# The extended Debye–Hückel equation

An ion in an electrolyte attracts ions of the opposite sign and repels ions of its own sign. The resulting mean charge distribution around it, the ionic atmosphere, lowers its chemical potential. We calculate this lowering for ions whose centres cannot come closer than a distance $a$, and express it as a mean activity coefficient.

## Premises and conventions

We use SI units. A solution of volume $V$ at temperature $T$ contains ions of species $i$ with charge $z_i e$, where $e>0$ is the elementary charge and $z_i$ carries the sign. The bulk number densities are $n_i$, and the molar concentrations are $c_i=n_i/N_A$. The system is taken in the thermodynamic limit and is neutral:

$$\sum_i n_i z_i=0. \tag{1}$$

The model consists of four premises.

1. **Continuum solvent and hard ions.** The solvent is a uniform dielectric of permittivity $\varepsilon=\varepsilon_r\varepsilon_0$, independent of the salt concentration. The ions are hard spheres of the same permittivity, each with a point charge at its centre. All pairs have the same distance of closest approach $a$, the common diameter.
2. **Mean field.** At a distance $r>a$ from an ion of species $i$, the mean density of species $j$ is $n_j\exp(-z_je\psi_i/k_BT)$. Here $\psi_i(r)$ is the mean electrostatic potential around that ion, taken to be zero at infinity.
3. **Linear response.** This Boltzmann factor is replaced by its expansion to first order in $z_je\psi_i/k_BT$.
4. **Ideal reference.** With their charges switched off, the ions count as an ideal mixture. The hard cores thus enter through the electrostatic free energy, and their excluded-volume free energy is omitted.

Activity coefficients $\gamma_i$ refer to the molar concentration scale, with $c^\circ=1$ mol/L:

$$\mu_i=\mu_i^\circ(T)+k_BT\ln\frac{\gamma_i c_i}{c^\circ}.$$

By premise 1 the self-energy of an ion does not depend on concentration, so it belongs to $\mu_i^\circ$. Let $f_{\rm el}$ be the Helmholtz free energy per volume due to the Coulomb interactions between ions. Premise 4 then gives

$$k_BT\ln\gamma_i=\left(\frac{\partial f_{\rm el}}{\partial n_i}\right)_{T,\,n_{j\ne i}}. \tag{2}$$

## The screened potential equation

Place an ion of species $i$ at the origin. By premises 2 and 3, the mean charge density at $r>a$ is

$$\rho_i(r)=e\sum_j n_jz_j\left(1-\frac{z_je\psi_i}{k_BT}\right)=-\frac{e^2\psi_i}{k_BT}\sum_j n_jz_j^2,$$

where the term independent of $\psi_i$ vanishes by (1). Define the Bjerrum length $l_B$, the separation at which two elementary charges have Coulomb energy $k_BT$, and the inverse Debye length $\kappa$:

$$l_B=\frac{e^2}{4\pi\varepsilon k_BT},\qquad \kappa^2=4\pi l_B\sum_j n_jz_j^2. \tag{3}$$

Then $\rho_i=-\varepsilon\kappa^2\psi_i$. The mean potential is spherically symmetric, so Poisson's equation $\nabla^2\psi_i=-\rho_i/\varepsilon$ becomes

$$\frac1r\frac{d^2}{dr^2}(r\psi_i)=\kappa^2\psi_i,\qquad r>a. \tag{4}$$

The product $r\psi_i$ is a combination of $\exp(-\kappa r)$ and $\exp(\kappa r)$. The condition at infinity removes the growing term and leaves

$$\psi_i=C_i\,\frac{\exp(-\kappa r)}{r},\qquad r>a.$$

No other ion has its centre in the region $0<r<a$, so the potential there obeys Laplace's equation. Its spherically symmetric solution is a multiple of $1/r$ plus a constant, and Gauss's law fixes the multiple from the central charge:

$$\psi_i=\frac{z_ie}{4\pi\varepsilon r}+\phi_i,\qquad 0<r<a.$$

The first term is the ion's own potential. The constant $\phi_i$ is therefore the mean potential that all the other ions produce at its centre.

## Matching at the distance of closest approach

The sphere $r=a$ carries neither a surface charge nor a dipole layer, and the permittivity is the same on both sides. Both $\psi_i$ and $d\psi_i/dr$ are therefore continuous:

$$C_i\frac{\exp(-\kappa a)}{a}=\frac{z_ie}{4\pi\varepsilon a}+\phi_i,\qquad C_i\frac{(1+\kappa a)\exp(-\kappa a)}{a^2}=\frac{z_ie}{4\pi\varepsilon a^2}.$$

The second condition gives $C_i=z_ie\exp(\kappa a)/[4\pi\varepsilon(1+\kappa a)]$, so that

$$\psi_i(r)=\frac{z_ie}{4\pi\varepsilon}\,\frac{\exp[-\kappa(r-a)]}{(1+\kappa a)\,r},\qquad r\ge a. \tag{5}$$

Inserting $C_i$ in the first condition gives

$$\phi_i=\frac{z_ie}{4\pi\varepsilon a}\left(\frac{1}{1+\kappa a}-1\right)=-\frac{z_ie}{4\pi\varepsilon}\,\frac{\kappa}{1+\kappa a}. \tag{6}$$

The charge of the atmosphere beyond a radius $R\ge a$ follows from $\rho_i=-\varepsilon\kappa^2\psi_i$ and the integral $\int_R^\infty r\exp(-\kappa r)\,dr=(1+\kappa R)\exp(-\kappa R)/\kappa^2$:

$$Q_i(R)=\int_R^\infty 4\pi r^2\rho_i\,dr=-z_ie\,\frac{1+\kappa R}{1+\kappa a}\exp[-\kappa(R-a)]. \tag{7}$$

At $R=a$ this equals $-z_ie$: the whole atmosphere neutralises the central ion. Equation (6) says that the atmosphere produces the same potential at the origin as this charge would if it lay on a shell of radius $a+\kappa^{-1}$.

## Free energy by charging

Label the individual ions by $k$ and $l$, with charges $q_k$ and separations $r_{kl}$. Multiply every charge by a parameter $\lambda$ that runs from 0 to 1 at fixed temperature, volume and ion numbers. The Coulomb energy is

$$U_\lambda=\frac{\lambda^2}{2}\sum_{k\ne l}\frac{q_kq_l}{4\pi\varepsilon r_{kl}},$$

and the hard cores do not depend on $\lambda$. Differentiating the free energy $F=-k_BT\ln Z$, where $Z$ is the canonical partition function, gives

$$\frac{dF}{d\lambda}=\left\langle\frac{\partial U_\lambda}{\partial\lambda}\right\rangle_\lambda=\sum_k q_k\left\langle\sum_{l\ne k}\frac{\lambda q_l}{4\pi\varepsilon r_{kl}}\right\rangle_\lambda .$$

The last average is the mean potential of the other ions at ion $k$ in the partly charged system. We apply premises 2 and 3 at each $\lambda$. By (3), scaling the charges turns $\kappa$ into $\lambda\kappa$, so (6) becomes

$$\phi_i(\lambda)=-\frac{z_ie}{4\pi\varepsilon}\,\frac{\lambda^2\kappa}{1+\lambda\kappa a}.$$

We sum over the ions in unit volume and use $\sum_i n_iz_i^2e^2/\varepsilon=k_BT\kappa^2$:

$$f_{\rm el}=\sum_i n_iz_ie\int_0^1\phi_i(\lambda)\,d\lambda=-\frac{k_BT\kappa^3}{4\pi}\int_0^1\frac{\lambda^2\,d\lambda}{1+\lambda\kappa a}.$$

With $t=\lambda\kappa a$ and $t^2/(1+t)=t-1+1/(1+t)$, the integration gives

$$f_{\rm el}=-\frac{k_BT}{4\pi a^3}\left[\ln(1+\kappa a)-\kappa a+\frac{(\kappa a)^2}{2}\right]. \tag{8}$$

## Activity coefficients

The densities enter (8) through $\kappa$. From (8) and (3),

$$\frac{\partial f_{\rm el}}{\partial\kappa}=-\frac{k_BT\kappa^2}{4\pi(1+\kappa a)},\qquad \frac{\partial\kappa}{\partial n_i}=\frac{2\pi l_Bz_i^2}{\kappa}.$$

The chain rule in (2) then yields

$$\ln\gamma_i=-\frac{z_i^2\,l_B\kappa}{2(1+\kappa a)}. \tag{9}$$

The same result follows from charging a single ion while all the others keep their full charges. One ion does not change $\kappa$ in the thermodynamic limit, and by (6) the potential of its atmosphere is proportional to its momentary charge $q$. The reversible work done against that potential is

$$-\int_0^{z_ie}\frac{q\,\kappa}{4\pi\varepsilon(1+\kappa a)}\,dq=-\frac{z_i^2e^2\kappa}{8\pi\varepsilon(1+\kappa a)}=k_BT\ln\gamma_i .$$

A change of composition that respects (1) adds ions in neutral combinations. Consider a salt whose formula unit gives $\nu_+$ cations and $\nu_-$ anions, with $\nu_+z_++\nu_-z_-=0$. Its chemical potential $\nu_+\mu_++\nu_-\mu_-$ contains the mean activity coefficient $\gamma_\pm$, defined by

$$(\nu_++\nu_-)\ln\gamma_\pm=\nu_+\ln\gamma_++\nu_-\ln\gamma_- .$$

Neutrality gives $\nu_+z_+^2=-\nu_-z_+z_-$ and $\nu_-z_-^2=-\nu_+z_+z_-$. Since $z_+z_-<0$, their sum is $(\nu_++\nu_-)|z_+z_-|$. Inserting (9) gives the **extended Debye–Hückel equation**:

$$\boxed{\;\ln\gamma_\pm=-\frac{|z_+z_-|\,l_B\kappa}{2(1+\kappa a)}\;} \tag{10}$$

In terms of the ionic strength $I=\tfrac12\sum_j c_jz_j^2$, definition (3) reads $\kappa^2=8\pi l_BN_AI$. Hence $\kappa=B\sqrt{I/c^\circ}$, and

$$\log_{10}\gamma_\pm=-\frac{A\,|z_+z_-|\sqrt{I/c^\circ}}{1+Ba\sqrt{I/c^\circ}},\qquad B=\sqrt{8\pi l_BN_Ac^\circ},\qquad A=\frac{l_BB}{2\ln 10}. \tag{11}$$

The constants $A$ and $B$ are fixed by the temperature and the solvent permittivity. For $\kappa a<1$, equation (10) has the expansion

$$\ln\gamma_\pm=-\tfrac12|z_+z_-|\,l_B\kappa\,\bigl(1-\kappa a+\cdots\bigr). \tag{12}$$

The leading term is the limiting law, proportional to $\sqrt I$ and independent of $a$. The first correction is positive and proportional to $I$. A finite $a$ raises $\gamma_\pm$ above the limiting law because it moves the equivalent shell of countercharge from $\kappa^{-1}$ out to $a+\kappa^{-1}$.

Equations (10) and (11) hold under premises 1 to 4. By (5), the quantity in which premise 3 expands has the magnitude

$$u_{ij}(r)=\frac{|z_je\psi_i(r)|}{k_BT}=\frac{|z_iz_j|\,l_B\exp[-\kappa(r-a)]}{(1+\kappa a)\,r}. \tag{13}$$

It decreases with $r$, so it is small throughout the atmosphere when its contact value $|z_iz_j|\,l_B/[a(1+\kappa a)]$ is small.

## Illustration: a model of LiBr in dimethyl sulfoxide

Take 0.01 mol/L LiBr in dimethyl sulfoxide at 298.15 K. We model it as a fully dissociated salt with $z_+=1$ and $z_-=-1$, in a continuum of assumed relative permittivity 47, with an assumed distance of closest approach of 0.4 nm. The results below belong to this model. For a 1:1 salt the ionic strength equals the salt concentration.

| Quantity | Equation | Value |
|---|---|---|
| Bjerrum length $l_B$ | (3) | 1.19 nm |
| Debye length $\kappa^{-1}$ | (3) | 2.35 nm |
| $\kappa a$ | (3) | 0.170 |
| Potential of the atmosphere at a cation, $\phi_+$ | (6) | −11.1 mV |
| $A$ | (11) | 1.10 |
| $B$ | (11) | 4.25 nm⁻¹ |
| $\ln\gamma_\pm$ | (10) | −0.217 |

The mean activity coefficient of the model is $\gamma_\pm=$ **0.805**. The limiting law gives the lower value 0.776; the finite distance of closest approach reduces $|\ln\gamma_\pm|$ by the fraction $\kappa a/(1+\kappa a)$, or 14.5 %.

The ionic strength is varied in the figure, which shows $\ln\gamma_\pm$ against $\sqrt{I/c^\circ}$ for a 1:1 salt at $T=$ 298.15 K and $\varepsilon_r=$ 47, with a vertical line at the 0.01 mol/L of our example. The limiting law is a straight line, which (10) approaches at high dilution for both $a=$ 0.4 nm and $a=$ 0.8 nm. As $I$ grows, (10) rises increasingly above this line, and more so for the larger $a$.

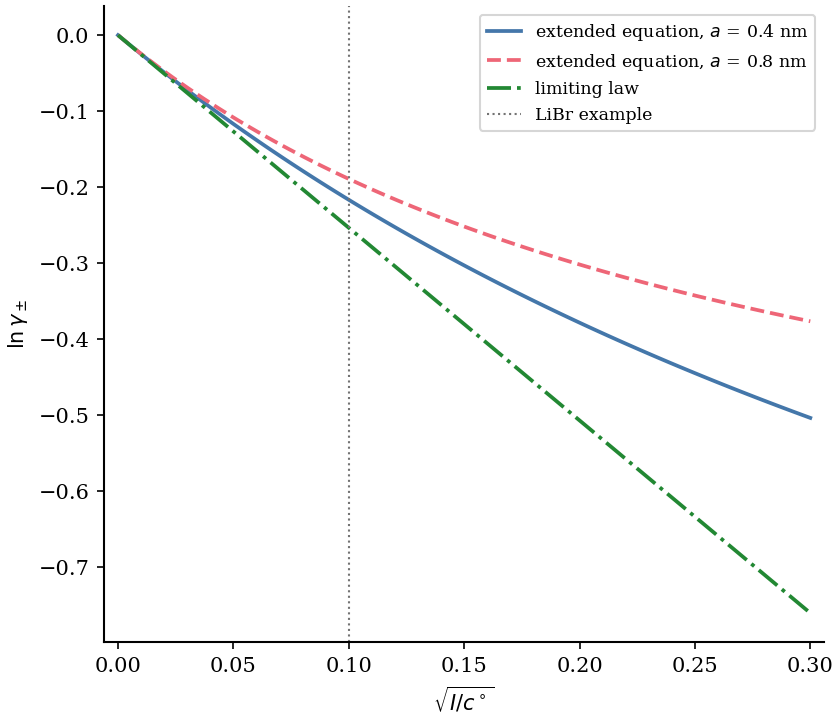

The contact value of (13) is 2.55, which exceeds 1. Close to the ion, premise 3 is thus a defining assumption of the model and is not implied by a small potential. Setting $u_{ij}(r_1)=1$ gives

$$\kappa r_1\exp(\kappa r_1)=\frac{\kappa l_B\exp(\kappa a)}{1+\kappa a},$$

whose root is $r_1=$ 0.844 nm. By (7), 96 % of the charge of the model's atmosphere lies beyond this radius, where $u_{ij}<1$.